Inferring relaxation time and thermal stability from write errors under a two-level pulse

The problem

A model magnetic memory cell has a free layer with a perpendicular easy axis. A write pulse consists of two current levels, each held for the same time d. In units of the threshold current, the levels are i = 1.5 and i = 2.5. The forward pulse applies the low level first, and the reversed pulse applies the high level first. Both carry the same charge and last for twice the time d.

The following write error rates W were made for this exercise and rounded as data are. The percentages are independent relative standard uncertainties.

Reading 1: forward, d = 3 ns, W₁ = 1.05 × 10⁻³, uncertainty 3 %
Reading 2: forward, d = 5 ns, W₂ = 7.0 × 10⁻⁶, uncertainty 4 %
Reading 3: reversed, d = 3 ns, W₃ = 1.79 × 10⁻³, uncertainty 3 %

Find the relaxation time t₀ of the magnetisation and the thermal stability factor Δ from readings 1 and 2. Carry the data errors through to both parameters, then test the model against reading 3. Pulse times and current ratios are taken as exact.

Step 1. From noise to a write error

Let θ be the small tilt of the magnetisation from its initial direction. The model rests on four premises.

1. The tilt obeys linear dynamics. At zero current it decays as exp(−t/t₀), and at current i it grows at the rate (i − 1)/t₀. The threshold is therefore i = 1.
2. Before the pulse, the cell is in thermal equilibrium with energy Δ k_B T_b θ², where T_b is the bath temperature.
3. The thermal noise is white, equal in both transverse directions and independent of current.
4. A write error is counted when θ is below a fixed cutoff C at the end of the pulse.

Use reduced time s = t/t₀, and let T be the total pulse duration in this unit. Precession rotates both tilt components together, so it changes neither the length θ nor the statistics of the isotropic noise. In the rotating frame, each component has zero mean and a variance v that obeys

dv/ds = 2(i − 1)v + b.

The constant b is the noise strength. Equilibrium has the weight exp(−Δθ²), hence v = 1/(2Δ). This value must be stationary at i = 0, which gives b = 1/Δ.

Define the variance gain m = 2Δv. It starts at 1 and obeys

dm/ds = 2(i − 1)m + 2.

Now define the accumulated variance growth G(s) = 2 ∫₀ˢ (i − 1) ds′. Multiplying the equation for m by exp(−G) turns it into

d[m exp(−G)]/ds = 2 exp(−G).

Integration from 0 to T gives

m(T) = exp[G(T)] [1 + 2 ∫₀ᵀ exp(−G(s)) ds].

The first term in the bracket comes from the initial thermal spread. The integral comes from noise that enters during the pulse.

The two tilt components are independent Gaussians of equal variance. The probability that their combined length is below C is

W = 1 − exp[−C²/(2v)] = 1 − exp(−K/m), with K = C²Δ.

For K/m much smaller than 1, this becomes the low-error result for an arbitrary current waveform:

W = K/m(T) = C²Δ exp[−G(T)] / [1 + 2 ∫₀ᵀ exp(−G(s)) ds].

The replacement can be bounded. With w = K/m, the inequality 1 − exp(−w) > w − w²/2 limits the relative difference to w/2. For reading 3, the largest of the three, this bound is 0.090 %. That is less than one tenth of the smallest uncertainty in the data.

Step 2. The two pulse orders

Write x = d/t₀ for the reduced length of one level. The growth rates i − 1 are 1/2 and 3/2, so G(T) = 4x for either order.

For the forward pulse, G(s) rises from zero with slope 1 during the first level and slope 3 during the second. The integral gives

m_f(x) = 3 exp(4x) − (4/3) exp(3x) − 2/3.

For the reversed pulse, the two slopes are interchanged. The result is

m_r(x) = (5/3) exp(4x) + (4/3) exp(x) − 2.

At x = 0 both expressions equal 1, as they must. Their difference factorises:

m_f − m_r = (4/3) [exp(3x) − 1] [exp(x) − 1].

This is positive for every x > 0. The forward pulse therefore has the larger variance gain and the lower write error at equal charge and duration.

The reason lies in the integral. Noise entering at time s is amplified in variance by exp[G(T) − G(s)]. Starting with the low current keeps G(s) small at intermediate times, which leaves more amplification for noise that has already entered. The initial thermal spread receives the same total amplification in both orders.

Step 3. Solving for the relaxation time

Readings 1 and 2 share the unknown K. Dividing them removes it:

ln(W₁/W₂) = ln m_f(x₂) − ln m_f(x₁), with x₁ = d₁/t₀ and x₂ = d₂/t₀.

This is one equation for t₀. To see that it has one solution, define the logarithmic sensitivity

E_f(x) = d ln m_f/d ln x = 4x exp(3x) [3 exp(x) − 1] / m_f(x).

Expand m_f in powers of x. The constant term is 1, and for n ≥ 1 the coefficient of xⁿ is (4ⁿ⁺¹ − 4ⁿ − 3ⁿ − 3ⁿ⁻¹)/n!, which is positive. Thus E_f is the mean of n when each n is weighted by its term in the series. The derivative of this mean with respect to ln x is the variance of n, which is positive, so E_f increases with x.

Since x₂ > x₁, the right side of the equation for t₀ has the positive derivative E_f(x₂) − E_f(x₁) with respect to ln(1/t₀). It runs from zero at very large t₀ to infinity as t₀ approaches zero. A positive value of ln(W₁/W₂) therefore fixes one t₀.

Numerical solution gives

t₀ = 1.61 ns, x₁ = 1.86, x₂ = 3.10.

Step 4. Solving for the stability factor

Reading 1 now gives

K = W₁ m_f(x₁) = 4.98.

The write errors determine K, not C and Δ separately. Any two cells with the same C²Δ and t₀ have the same W for every waveform in this model. A value of Δ therefore needs a value of C. With an assumed cutoff C = 0.3 rad,

Δ = K/C² = 55.4.

This number belongs to the model with that cutoff. A relative change δ ln C at fixed data changes ln Δ by −2 δ ln C to first order.

Step 5. Carrying the data errors through

Abbreviate E₁ = E_f(x₁) and E₂ = E_f(x₂). Taking the differential of ln W = ln K − ln m_f(d/t₀) for each reading gives

δ ln W₁ = δ ln K + E₁ δ ln t₀,
δ ln W₂ = δ ln K + E₂ δ ln t₀.

The plus signs arise because x falls when t₀ rises. Solving the pair yields

δ ln t₀ = (δ ln W₂ − δ ln W₁)/(E₂ − E₁),
δ ln K = (E₂ δ ln W₁ − E₁ δ ln W₂)/(E₂ − E₁).

Here E₁ = 7.58 and E₂ = 12.5. Let σ₁ and σ₂ be the relative uncertainties of the two readings. Since the readings are independent, their contributions add in squares:

σ(ln t₀) = √(σ₁² + σ₂²)/(E₂ − E₁) = 1.0 %,
σ(ln K) = √(E₂²σ₁² + E₁²σ₂²)/(E₂ − E₁) = 9.9 %.

At fixed C, Δ has the same relative uncertainty as K. The inferred parameters are

t₀ = 1.61 ns with standard uncertainty 0.017 ns,
Δ = 55.4 with standard uncertainty 5.5, for the assumed C.

The relaxation time is better determined than K. An error in W enters t₀ divided by the difference E₂ − E₁. In K it is also multiplied by E₁ or E₂, because K is an extrapolation of the readings back to zero pulse length, where m_f = 1.

A calibration error in the time axis acts differently. If both values of d are multiplied by the same factor, multiplying t₀ by that factor leaves x₁ and x₂ unchanged. The time error then passes fully into t₀ and not at all into K.

Step 6. Testing the model with the reversed pulse

The inferred parameters predict the reversed pulse without a further fit:

W_r = K/m_r(x₁) = W₁ m_f(x₁)/m_r(x₁) = 0.00175.

The predicted ratio of reversed to forward error is 1.67. For long pulses the same ratio tends to 9/5, the ratio of the coefficients of exp(4x).

The uncertainty of this prediction must include the correlation between K and t₀, since both come from the same two readings. Define

E_r = d ln m_r/d ln x = (4/3) x exp(x) [5 exp(3x) + 1] / m_r(x), evaluated at x₁.

Then δ ln W_r = δ ln K + E_r δ ln t₀. Inserting the results of step 5 gives

δ ln W_r = [(E₂ − E_r) δ ln W₁ + (E_r − E₁) δ ln W₂]/(E₂ − E₁).

With E_r = 7.43, the relative uncertainty of the prediction is 3.1 %. Treating K and t₀ as independent would give 12 %, more than twice as much. The larger figure is wrong because an upward error in t₀ comes with a compensating downward error in K.

Reading 3 differs from the prediction by ln(W₃/W_r) = 2.0 %. The combined standard uncertainty of reading and prediction is 4.3 %. The difference is smaller than this, so reading 3 is consistent with the model.

The reversed pulse has the higher write error at every level duration d shown, while both curves fall steeply as d grows. They are K/m_r(d/t₀) and K/m_f(d/t₀) for the current levels 1.5 and 2.5, with t₀ = 1.61 ns and K = 4.98 held at the values inferred from readings 1 and 2. The forward curve passes through these two readings by construction, and reading 3, which was not used in the fit, lies close to the reversed curve.

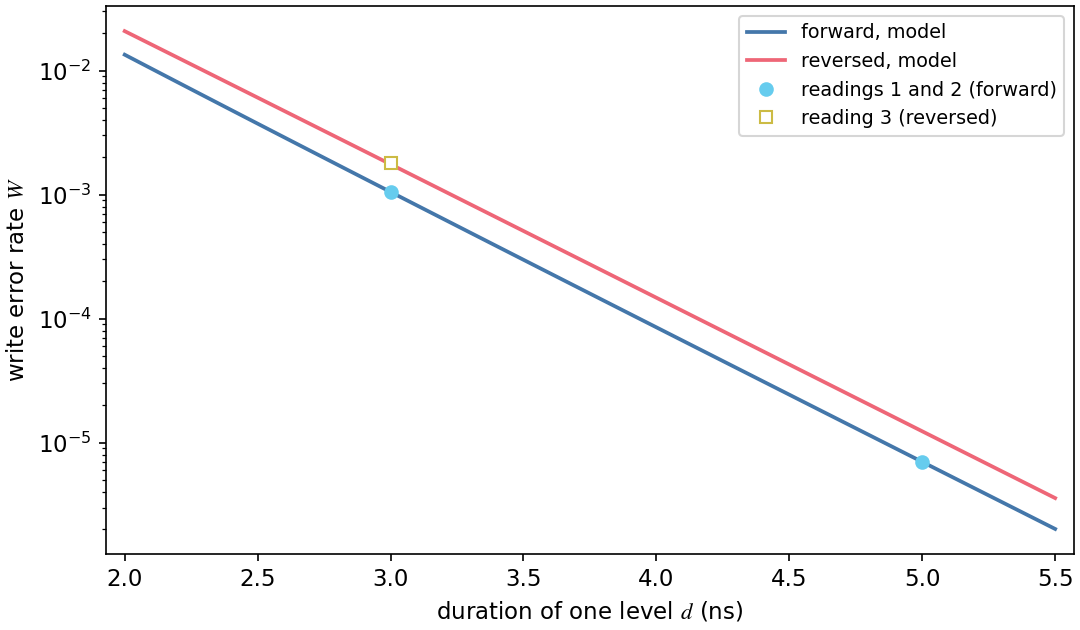

Step 7. Why pulse order is a poor clock here

Readings 1 and 3 also contain t₀, because W₃/W₁ = m_f(x₁)/m_r(x₁). To first order, inferring t₀ from this ratio gives

σ(ln t₀) = √(σ₁² + σ₃²)/(E₁ − E_r) = 28 %,

where σ₃ is the relative uncertainty of reading 3. This is more than ten times the uncertainty found from the two pulse lengths. Reversing the order leaves the factor exp(4x) common to both readings, so it cancels from the ratio. Changing the pulse length keeps the exponential dependence and makes t₀ visible. For these data, two lengths determine the parameters, while the reversed pulse tests the predicted effect of waveform order.